# Tunnelling front in a bilayer gate stack: delay and change of pace

I want the depth to which oxide traps have exchanged charge with the silicon after a time $t$, when the oxide is an interlayer followed by a high-permittivity film.

**Conventions and premises.** The depth $x$ runs from the silicon surface ($x=0$) into the oxide. The interlayer (index 1) fills $0<x<d_1$; the film (index 2) fills $d_1<x<d_1+d_2$. The barrier $\phi_i$ is the energy from the tunnelling electron up to the conduction-band edge of layer $i$, and $m_i$ is the effective mass there. I set the oxide field to zero, so $\phi_i$ is constant in each layer. The electron has no momentum along the interface and tunnels elastically into a trap at its own energy. The traps start empty, exchange charge with the silicon alone, and do not re-emit during the time considered. Logarithms written $\ln$ are natural.

## Problem 1: the time constant of one trap

Find how long a trap at depth $x$ takes to fill, given that its capture rate is proportional to the electron density $|\psi(x)|^2$ at the trap.

**Solution.** With the energy zero at the electron's energy, the envelope function in layer $i$ obeys

$$-\frac{\hbar^2}{2m_i}\psi''+\phi_i\psi=0 .$$

The solution that decays into the oxide is $\psi\propto e^{-\kappa_i x}$, with

$$\kappa_i=\frac{\sqrt{2m_i\phi_i}}{\hbar}.$$

For a stack I keep the WKB exponent and drop the prefactor that comes from the step between layers; Problem 5 puts it back. Then

$$\frac{|\psi(x)|^2}{|\psi(0)|^2}=\exp\left(-2\int_0^x\kappa(x')\,dx'\right).$$

The factor 2 arises because the rate follows the density and not the amplitude. Let $\tau_0$ be the filling time of a trap at $x=0$. A rate proportional to the density gives

$$\tau(x)=\tau_0\exp\left(2\int_0^x\kappa(x')\,dx'\right).$$

The probability $f$ that the trap is filled obeys $df/dt=(1-f)/\tau$ with $f(0)=0$. Hence

$$f(x,t)=1-e^{-t/\tau(x)} .$$

## Problem 2: the front in a single layer

For one layer with constant $\kappa$, define the front $x_m(t)$ by $\tau(x_m)=t$. Find its position, its pace and its width, and show that it marks the steepest point of the filling profile.

**Solution.** Setting $\tau_0e^{2\kappa x_m}=t$ gives, for $t>\tau_0$,

$$x_m=\frac{1}{2\kappa}\ln\frac{t}{\tau_0}.$$

I call $v=dx_m/d\ln t$ the pace: the advance per e-fold of time. Here $v=1/(2\kappa)$. The advance per decade is $v\ln 10$.

For the profile I use the scaled distance $y=2\kappa(x-x_m)$. Since $t/\tau(x)=e^{-y}$,

$$f=1-\exp(-e^{-y}).$$

Time has dropped out, so the profile moves without changing shape. Its steepness is

$$-\frac{df}{dy}=e^{-y}\exp(-e^{-y}),$$

and the derivative of this steepness is $e^{-y}\exp(-e^{-y})\,(e^{-y}-1)$. It is positive for $y<0$ and negative for $y>0$. The steepest point is therefore $y=0$, which is the front, and the filled fraction there is $1-1/e$.

For the width $w$ I take the distance between filled fractions of nine tenths and one tenth. These correspond to $e^{-y}=\ln 10$ and $e^{-y}=\ln(10/9)$, so

$$w=\frac{1}{2\kappa}\ln\frac{\ln 10}{\ln(10/9)} .$$

The logarithm equals 3.08. Pace and width both scale as $1/\kappa$, so the front needs the same number of e-folds of time to pass a given trap, whatever $\kappa$ is.

## Problem 3: the front in the bilayer

Let both layers share the prefactor $\tau_0$. Find when the front reaches the film, and how it moves afterwards.

**Solution.** The integral of Problem 1 splits at $d_1$:

$$\ln\frac{\tau(x)}{\tau_0}=\begin{cases}2\kappa_1x, & x\le d_1,\\ 2\kappa_1d_1+2\kappa_2(x-d_1), & x\ge d_1.\end{cases}$$

The front reaches $x=d_1$ at

$$t_c=\tau_0e^{2\kappa_1d_1}.$$

Before $t_c$ the single-layer result holds with $\kappa=\kappa_1$. After $t_c$ I solve the second line for $\tau(x_m)=t$:

$$x_m=d_1+\frac{1}{2\kappa_2}\ln\frac{t}{t_c}.$$

At $t=t_c$ both branches give $d_1$, so the position is continuous. The pace is not:

$$v_1=\frac{1}{2\kappa_1},\qquad v_2=\frac{1}{2\kappa_2},\qquad \frac{v_2}{v_1}=\frac{\kappa_1}{\kappa_2}.$$

The pace is multiplied by $\kappa_1/\kappa_2$. On a logarithmic time axis the track of the front is two straight lines with a kink at $t_c$. The interlayer sets the delay, and the film sets the pace that follows.

The front leaves the far side of the film at

$$t_d=t_c\,e^{2\kappa_2d_2},$$

so the second branch covers $t_c\le t\le t_d$.

## Problem 4: film traps with their own prefactor

Suppose the film traps have a prefactor $\tau_f\neq\tau_0$, because their capture rate at equal electron density differs. What happens to the delay and to the change of pace?

**Solution.** In the film the time constant is now $\tau_f\exp[2\kappa_1d_1+2\kappa_2(x-d_1)]$. The first film traps, at $x=d_1$, fill at

$$t_f=\tau_fe^{2\kappa_1d_1}=t_c\,\frac{\tau_f}{\tau_0},$$

and the front in the film is $x_m=d_1+(2\kappa_2)^{-1}\ln(t/t_f)$. Its pace is still $1/(2\kappa_2)$, so the ratio $\kappa_1/\kappa_2$ survives. What changes is the passage across the inner interface:

- If $\tau_f>\tau_0$, the front arrives at $t_c$ and stands at $d_1$ until $t_f$. The wait is $\ln(\tau_f/\tau_0)$ e-folds.
- If $\tau_f<\tau_0$, the film starts to fill before the interlayer front has arrived. For $t_f>\tau_0$ that front then stands at $d_1-(2\kappa_1)^{-1}\ln(\tau_0/\tau_f)$, and two fronts run side by side until $t_c$, or until the film front leaves the far side of the film at $t_fe^{2\kappa_2d_2}$ if that is earlier.

A kink in the track at one single time thus requires $\tau_f=\tau_0$. I return to this equality for the problems below.

## Problem 5: matching the wave at the inner interface

Problem 1 dropped the prefactor from the step in $\kappa$. Restore it, with $\psi$ and $\psi'/m$ continuous at $d_1$ and no wave returning from the far side of the film.

**Solution.** In the film, $\psi=Ce^{-\kappa_2(x-d_1)}$. In the interlayer I write the general solution around $d_1$:

$$\psi=C\left[\cosh\kappa_1(d_1-x)+r\sinh\kappa_1(d_1-x)\right].$$

This is continuous at $d_1$ for any $r$. Continuity of $\psi'/m$ requires $-\kappa_1r/m_1=-\kappa_2/m_2$, so

$$r=\frac{\kappa_2m_1}{\kappa_1m_2}=\sqrt{\frac{\phi_2m_1}{\phi_1m_2}} .$$

The time constant at $d_1$ is $\tau_0|\psi(0)|^2/|\psi(d_1)|^2$. The front therefore reaches the film at

$$t_c'=\tau_0\left(\cosh\kappa_1d_1+r\sinh\kappa_1d_1\right)^2=g\,t_c,$$

$$g=\left[\frac{1+r}{2}+\frac{1-r}{2}e^{-2\kappa_1d_1}\right]^2 .$$

As $d_1$ grows from zero, the bracket runs from 1 to $(1+r)/2$ without turning. So $g$ lies between 1 and $(1+r)^2/4$, however thick the interlayer is. For $r>1$ the matching lengthens the delay; for $r<1$ it shortens it.

In the film the density still decays as $e^{-2\kappa_2(x-d_1)}$. The late pace therefore stays $1/(2\kappa_2)$, and the late track is displaced by

$$\delta x=-\frac{\ln g}{2\kappa_2}.$$

The matching moves the second straight line but does not tilt it.

## Problem 6: the trapped charge

Let the trap densities per volume be $n_1$ and $n_2$, each uniform in its layer. Find how the number $N$ of filled traps per area grows with $\ln t$, using the time constants of Problem 3.

**Solution.** With $u=t/\tau(x)$ the filling is $f=1-e^{-u}$, and at fixed $x$

$$\frac{\partial f}{\partial\ln t}=u\,e^{-u}.$$

Within a layer $du=-2\kappa_iu\,dx$, so the factor $u$ cancels in the integral over depth:

$$\int u\,e^{-u}dx=\frac{1}{2\kappa_i}\int_{u_{\rm far}}^{u_{\rm near}}e^{-u}du=\frac{e^{-u_{\rm far}}-e^{-u_{\rm near}}}{2\kappa_i}.$$

The values of $u$ at the three boundaries are $t/\tau_0$, $t/t_c$ and $t/t_d$. Hence

$$\frac{dN}{d\ln t}=\frac{n_1}{2\kappa_1}\left(e^{-t/t_c}-e^{-t/\tau_0}\right)+\frac{n_2}{2\kappa_2}\left(e^{-t/t_d}-e^{-t/t_c}\right).$$

For $\tau_0\ll t\ll t_c$ the slope is $n_1/(2\kappa_1)$. For $t_c\ll t\ll t_d$ it is $n_2/(2\kappa_2)$. The ratio of the late plateau to the early one is

$$\frac{n_2}{n_1}\,\frac{\kappa_1}{\kappa_2}.$$

The charge slope therefore gives the change of pace directly when $n_1=n_2$. Otherwise I must divide out the density ratio first. The kink of the front appears in the charge slope as a smooth step, governed by $e^{-t/t_c}$.

## Problem 7: a slightly thicker interlayer

At a fixed time $t$ between $t_c$ and $t_d$, how does the front respond to a change of $d_1$?

**Solution.** I insert $\ln t_c=\ln\tau_0+2\kappa_1d_1$ into the second branch:

$$x_m=d_1+\frac{1}{2\kappa_2}\left(\ln\frac{t}{\tau_0}-2\kappa_1d_1\right),\qquad \left.\frac{\partial x_m}{\partial d_1}\right|_t=1-\frac{\kappa_1}{\kappa_2}.$$

The penetration into the film, $s=x_m-d_1$, changes by $-\kappa_1/\kappa_2$ per unit of added interlayer. For $\kappa_1>\kappa_2$ a thicker interlayer draws the front back even when its depth is measured from the silicon. An added thickness $\delta$ multiplies the delay $t_c$ by $e^{2\kappa_1\delta}$.

## Problem 8: an SiO$_2$ interlayer under HfO$_2$ on Si

Apply the chain to 0.8 nm of SiO$_2$ under 4 nm of HfO$_2$ on Si. Find the delay, the change of pace, the track of the front and the charge slope. Then repeat the delay and pace for electrons at the silicon valence-band edge.

**Model parameters.** For an electron at the silicon conduction-band edge I assume barriers $\phi_1=$ 3 eV and $\phi_2=$ 1.5 eV, and masses $m_1=$ 0.5 and $m_2=$ 0.2 free-electron masses. I also assume $\tau_0=$ 10⁻¹⁰ s and equal trap densities $n_1=n_2=$ 10¹⁹ cm$^{-3}$. The results belong to this model stack.

**Delay and pace.** The decay constants are $\kappa_1=$ 6.27 nm$^{-1}$ and $\kappa_2=$ 2.81 nm$^{-1}$. The exponent $2\kappa_1d_1$ is 10.0, and the front reaches the film at

$t_c=$ 2.29 × 10⁻⁶ s.

The pace rises from 0.0797 nm to 0.178 nm per e-fold, or from 0.183 nm to 0.410 nm per decade. The factor is $\kappa_1/\kappa_2=$ 2.24. The width of the front, once it lies wholly in one layer, grows by the same factor, from 0.246 nm to 0.550 nm.

**Track and charge.** The first two times below lie before $t_c$, so I use the first branch for them and the second branch for the rest. The last column is $\ln 10\;dN/d\ln t$ from Problem 6.

| $t$ (s) | $x_m$ (nm) | filled traps per decade (cm$^{-2}$) |
|---|---|---|
| 10⁻⁸ | 0.367 | 1.84 × 10¹¹ |
| 10⁻⁶ | 0.734 | 2.64 × 10¹¹ |
| 10⁻⁴ | 1.47 | 4.10 × 10¹¹ |
| 10⁻² | 2.29 | 4.10 × 10¹¹ |
| 1 | 3.11 | 4.10 × 10¹¹ |

The two plateaus are 1.83 × 10¹¹ cm$^{-2}$ and 4.10 × 10¹¹ cm$^{-2}$ per decade. The first and last rows agree with them to within one per cent. The second row lies between them, because some film traps fill before the front arrives. The front would leave the film at $t_d=$ 1.29 × 10⁴ s, later than every time in the table.

**Matching correction.** Here $r=$ 1.12 and $g=$ 1.12, so the matched delay is 2.57 × 10⁻⁶ s. The late track shifts by −0.0204 nm, while the late pace keeps its value.

**Thickness.** Adding 0.1 nm to the interlayer multiplies $t_c$ by 3.51. At a fixed late time the penetration into the film falls by 0.224 nm, and the depth measured from the silicon falls by 0.124 nm.

**Valence-band edge.** An electron at the silicon valence-band edge lies lower by the band gap, $E_g=$ 1.12 eV at 300 K (compiled value, Wing 2021). Both barriers rise by $E_g$. I keep the assumed masses and $\tau_0$ and apply the same formula for $\kappa_i$. The delay becomes 1.29 × 10⁻⁵ s, and

$$\frac{\kappa_1}{\kappa_2}=\sqrt{\frac{m_1(\phi_1+E_g)}{m_2(\phi_2+E_g)}}$$

becomes 1.98. The delay is longer because $\kappa_1$ has grown. The change of pace is weaker because adding the same energy to two unequal barriers brings their ratio closer to one. At $t=$ 1 s this front stands at 2.32 nm, compared with 3.11 nm for electrons from the conduction-band edge.

The front depth $x_m$ is plotted against time $t$ for electrons from both band edges, with $d_1=$ 0.8 nm, $d_2=$ 4 nm, $\tau_0=$ 10⁻¹⁰ s and the assumed masses held fixed. Each track is two straight lines that meet at the inner interface, and the line in the film is the steeper one. The track for the valence-band edge reaches the interface later and stays below the other.

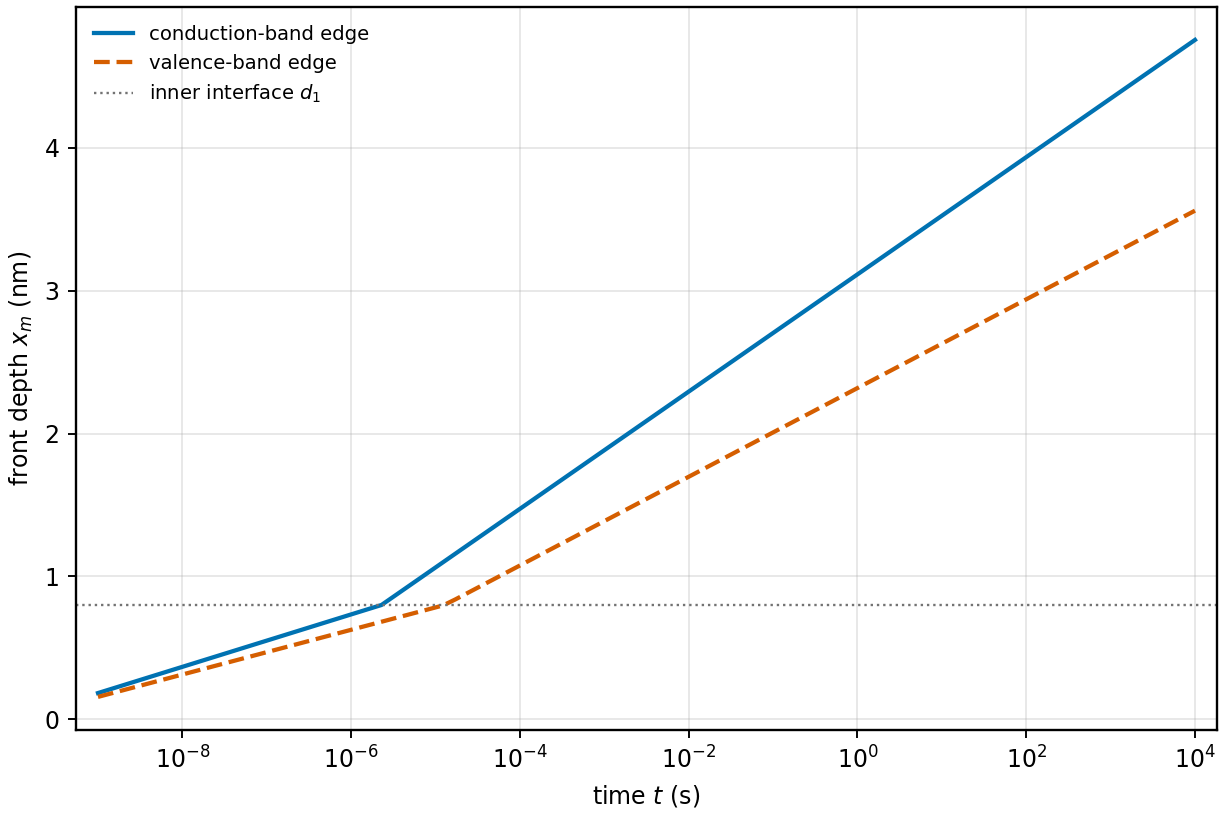

